Internal functional of the van der Waals density functional: γ = 4π/9 and the scale q₀

**What I want to show**

The plasmon model behind vdW-DF contains one local length scale, 1/q₀(r). I want to derive how the internal exchange-correlation energy fixes q₀, why the shape constant is γ = 4π/9, and what q₀ does in the density tail outside a metal surface. The target is

q₀ = kF (1 − Zab s²/9) − (4π/3) ε_c.

**Conventions**

I use Hartree atomic units, ħ = mₑ = e = 4πε₀ = 1, so energies are in hartree and wave vectors in inverse bohr. The density n(r) is spin-unpolarised, and

kF = (3π²n)^(1/3), s = ½|∇n|/(n kF).

Energies per electron are written ε, with E = ∫d³r n(r) ε(r). For an operator S(r,r′) I define

S_qq′ = ∫d³r ∫d³r′ exp(−iq·r) S(r,r′) exp(iq′·r′).

Since ∫d³q/(2π)³ exp[−iq·(r−r′)] = δ(r−r′), the trace is Tr S = ∫d³q/(2π)³ S_qq.

**Premises**

P1. The internal energy is

E_int = ∫₀^∞ du/(2π) Tr S(iu) − E_self.

Here S is the logarithm of the model dielectric function at imaginary frequency iu, and E_self is the Coulomb self-energy of the electrons.

P2. The diagonal elements of S have the plasmon-pole form

S_qq(iu) = ∫d³r 4πn(r)/[ω_q(r)² + u²].

P3. The plasmon dispersion is

ω_q(r) = ½q²/h(q/q₀(r)), h(y) = 1 − exp(−γy²), with γ > 0 and q₀ > 0.

P4. The internal energy per electron is that of the local density approximation (LDA), plus a gradient correction to exchange:

ε_int = ε_x (1 − Zab s²/9) + ε_c.

Here ε_x and ε_c are the exchange and correlation energies per electron of the homogeneous gas at the local density. I take ε_c ≤ 0 and Zab < 0.

P5. The scale convention is that q₀ = kF for a homogeneous gas treated with exchange alone.

**Step 1: the frequency integral**

At fixed q and r, the substitution u = ω_q tan θ gives

∫₀^∞ du/(ω_q² + u²) = π/(2ω_q).

The contribution of this q to P1 is therefore

(1/2π) · 4πn · π/(2ω_q) = πn/ω_q = 2πn h(q/q₀)/q².

Now I integrate over q up to a cutoff Q. The integrand is non-negative, so the order of the r, q and u integrations is free. With d³q = 4πq² dq, the first term of P1 per electron is

∫₀^Q [4πq²/(8π³)] [2πh/q²] dq = (1/π) ∫₀^Q h(q/q₀) dq.

**Step 2: the self-energy**

The self-energy per electron is half the Coulomb potential 1/|r−r′| at coinciding points. The Fourier transform of 1/r is 4π/q², so with the same cutoff

E_self/N = ½ ∫_{q<Q} d³q/(2π)³ (4π/q²) = (1/π) ∫₀^Q dq.

Both terms grow linearly with Q. I subtract them before letting Q go to infinity:

ε_int = −(1/π) ∫₀^∞ [1 − h(q/q₀)] dq.

The integral converges because 1 − h is a Gaussian. Setting q = q₀y gives

ε_int = −(q₀/π) ∫₀^∞ [1 − h(y)] dy. (1)

The energy per electron at r is thus proportional to q₀(r), and the constant of proportionality is −1/π times the area between h(y) and 1.

**Step 3: why there is a convention to fix**

The dispersion in P3 contains γ and q₀ through γ/q₀² alone. If I replace γ by γ′ and q₀ by q₀√(γ′/γ), then ω_q is unchanged for every q. The energy (1) is unchanged too, because the Gaussian area is

∫₀^∞ exp(−γy²) dy = ½√(π/γ), (2)

so q₀ times this area depends on q₀/√γ. The model therefore has one physical scale per point, and the split between γ and q₀ is a choice. P5 makes that choice. To use it I need the exchange energy of the homogeneous gas in the same form as (1).

**Step 4: exchange of the homogeneous gas**

Take N electrons in a volume V with periodic boundary conditions, in a determinant of plane waves doubly occupied for |k| < kF. With occupations f_k, the exchange energy is

E_x = −½ Σ_σ Σ_{k≠k′} f_k f_k′ 4π/(V|k−k′|²).

I set q = k′ − k. At fixed q, the sum of f_k f_{k+q} over k and both spins counts the states common to two Fermi spheres whose centres are a distance q apart. For large V this is N·O(q/kF), where O is the common volume divided by the volume of one sphere.

For unit radius and separation y ≤ 2, the common volume consists of two equal caps. Hence

O(y) = [2π ∫_{y/2}^1 (1−t²) dt]/(4π/3) = 1 − 3y/4 + ½(y/2)³,

and O = 0 for y > 2. Replacing the sum over q by V∫d³q/(2π)³ gives

ε_x = −½ ∫d³q/(2π)³ (4π/q²) O(q/kF) = −(kF/π) ∫₀² O(y) dy.

The last integral is 2 − 3/2 + 1/4 = 3/4, so

ε_x = −3kF/(4π). (3)

This has the form of (1), with O in the place of 1 − h. The number 3/4 is the area under the overlap function of two Fermi spheres.

**Step 5: γ = 4π/9**

By P5, equation (1) with q₀ = kF must give (3). That requires

∫₀^∞ [1 − h(y)] dy = 3/4.

With (2) this becomes ½√(π/γ) = 3/4, so √(π/γ) = 3/2 and

γ = 4π/9. (4)

The left side of the condition decreases strictly with γ, so this root is unique. The Gaussian 1 − h and the overlap function O have different shapes; the condition equates their areas.

**Step 6: the scale q₀**

Equation (1) now reads, at any point and for any density,

ε_int = −3q₀/(4π), or q₀ = −(4π/3) ε_int. (5)

Dividing by (3) gives the equivalent statement q₀ = kF ε_int/ε_x: the local wave vector is kF multiplied by the ratio of the internal energy to LDA exchange. I insert P4 and use −(4π/3)ε_x = kF:

q₀ = kF (1 − Zab s²/9) − (4π/3) ε_c. (6)

This is the result I wanted. Two checks on signs follow. Since ε_c ≤ 0, correlation raises q₀. Since Zab < 0, a density gradient also raises q₀. All contributions to (6) are non-negative and kF > 0, so q₀ > 0, as P3 requires.

The two functionals differ here in one parameter:

- vdW-DF: Zab = −0.8491
- vdW-DF2: Zab = −1.887

The second value is 2.22 times the first.

**Step 7: what q₀ means for the plasmons**

For small q, h(q/q₀) → γq²/q₀², and the dispersion tends to a finite frequency:

ω₀ = q₀²/(2γ) = 9q₀²/(8π). (7)

For large q, h → 1 and ω_q → q²/2, the kinetic energy of a free electron. This limit is what cancels the self-energy in Step 2.

Between the limits ω_q rises monotonically. With x = γq²/q₀², it is ω₀ x/(1 − e^(−x)), whose derivative has the sign of 1 − e^(−x) − x e^(−x). That is positive for x > 0 because e^x > 1 + x.

The local strength of S at long wavelength and zero frequency follows from P2 and (7). With n = kF³/(3π²),

S₀ = 4πn/ω₀² = (π/3)(4/3)⁴ kF³/q₀⁴. (8)

At fixed density, raising q₀ lowers S₀ by the fourth power.

**Step 8: an exponential vacuum tail**

Let the surface be flat and laterally uniform, with z pointing into the vacuum. Take the tail density from a state without lateral kinetic energy, under a constant barrier that lies Φ above the energy of the state. Then −½ψ″ + Φψ = 0, and the decaying solution gives

ψ ∝ exp(−κz), κ = √(2Φ), n(z) = n(0) exp(−2κz).

So |∇n|/n = 2κ and

s = κ/kF, kF(z) = kF(0) exp(−2κz/3).

The reduced gradient grows exponentially into the vacuum although the decay constant of the density is fixed. Writing a = −Zab/9 > 0, equation (6) becomes

q₀ = kF + aκ²/kF − (4π/3) ε_c. (9)

The first two terms compete. Their sum can be written

kF + aκ²/kF = (√kF − κ√(a/kF))² + 2κ√a,

so it has its minimum 2κ√a at kF = κ√a, which is s = 1/√a. Because −ε_c ≥ 0, this gives a lower bound for the whole tail:

q₀ ≥ 2κ√a.

Further out kF → 0 and the gradient term diverges. If ε_c stays bounded as n → 0, then q₀ → aκ²/kF, and (8) gives

S₀ → (π/3)(4/3)⁴ kF⁷/(a⁴κ⁸) ∝ [exp(−2κz/3)]⁷.

With a constant q₀ the same quantity would follow the density, exp(−2κz) = [exp(−2κz/3)]³. The gradient term thus removes the far tail from the long-wavelength response faster than the density itself decays.

**Numerical illustration: a model for the vacuum tail of a copper surface**

I use the tail of Step 8 as a model system for this setting. The barrier is an assumed Φ = 5 eV, and the density at the reference plane z = 0 is an assumed 0.02 Å⁻³. The numbers below therefore belong to the model and are not measured properties of copper.

For ε_c I assume the Perdew–Wang form

ε_c = −2α₀(1 + α₁rs) ln{1 + 1/[2α₀(β₁rs^(1/2) + β₂rs + β₃rs^(3/2) + β₄rs²)]},

where rs = (9π/4)^(1/3)/kF. Its assumed parameters are:

- α₀ = 0.031091, α₁ = 0.21370
- β₁ = 7.5957, β₂ = 3.5876
- β₃ = 1.6382, β₄ = 0.49294

This ε_c is negative, since the argument of the logarithm exceeds 1. From ln(1+x) ≤ x its magnitude is at most (1 + α₁rs)/(β₄rs²), which vanishes as rs → ∞. The conditions used in Step 8 are met.

The barrier gives κ = 0.606 bohr⁻¹. Equation (6) then yields, with q₀ in bohr⁻¹:

Plane z = 0
n = 0.02 Å⁻³, kF = 0.444 bohr⁻¹, s = 1.36
q₀ = 0.651 (vdW-DF), 0.746 (vdW-DF2)

Plane z = 1 Å
n = 0.00202 Å⁻³, kF = 0.207 bohr⁻¹, s = 2.93
q₀ = 0.456 (vdW-DF), 0.661 (vdW-DF2)

Plane z = 2 Å
n = 2.05 × 10⁻⁴ Å⁻³, kF = 0.0965 bohr⁻¹, s = 6.28
q₀ = 0.504 (vdW-DF), 0.944 (vdW-DF2)

For both functionals q₀ is lowest at the middle one of these three planes. The density falls throughout, so the rise from the second plane to the third comes from the gradient term. The lower bound 2κ√a is 0.372 bohr⁻¹ for vdW-DF and 0.555 bohr⁻¹ for vdW-DF2, and all six values lie above their bounds.

Both curves of q₀ pass through a minimum and then rise into the vacuum, while kF falls throughout. They show equation (6) for the two functionals against the distance z from the reference plane, with the barrier fixed at Φ = 5 eV and the density at z = 0 fixed at 0.02 Å⁻³.

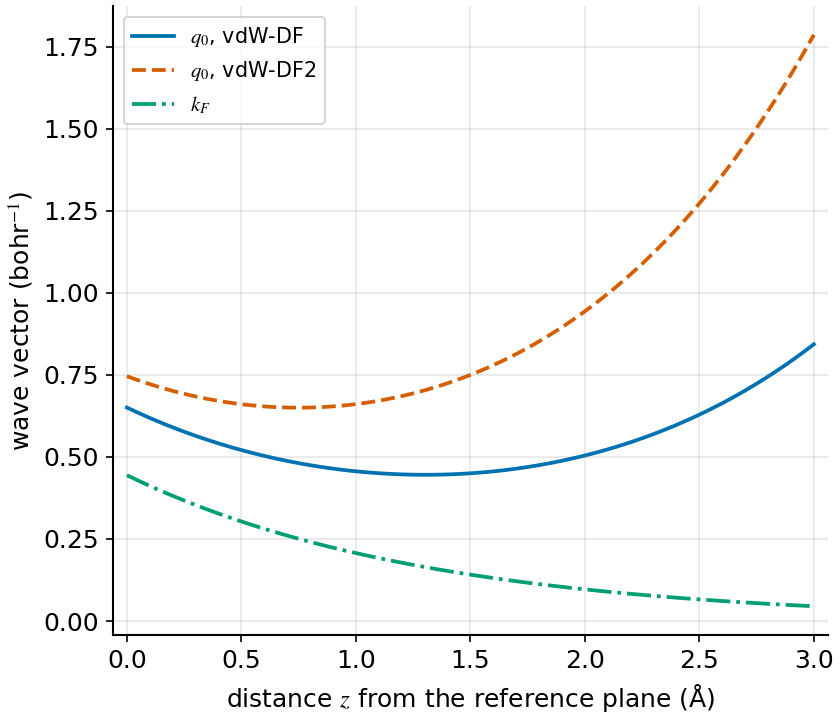

At z = 2 Å the three parts of q₀ in vdW-DF are:

- kF: 0.0965 bohr⁻¹
- gradient term: 0.359 bohr⁻¹
- correlation term: 0.0485 bohr⁻¹

The gradient term is the largest of the three. By (5) the sum corresponds to ε_int = −3.28 eV per electron.

At the same plane (7) gives a long-wavelength plasmon energy ω₀ of 2.48 eV in vdW-DF and 8.68 eV in vdW-DF2. The densities are equal, so by (8) the static response S₀ of vdW-DF2 is (q₀[vdW-DF]/q₀[vdW-DF2])⁴ = 0.0816 times that of vdW-DF. In this model tail, the change of Zab alone produces that reduction.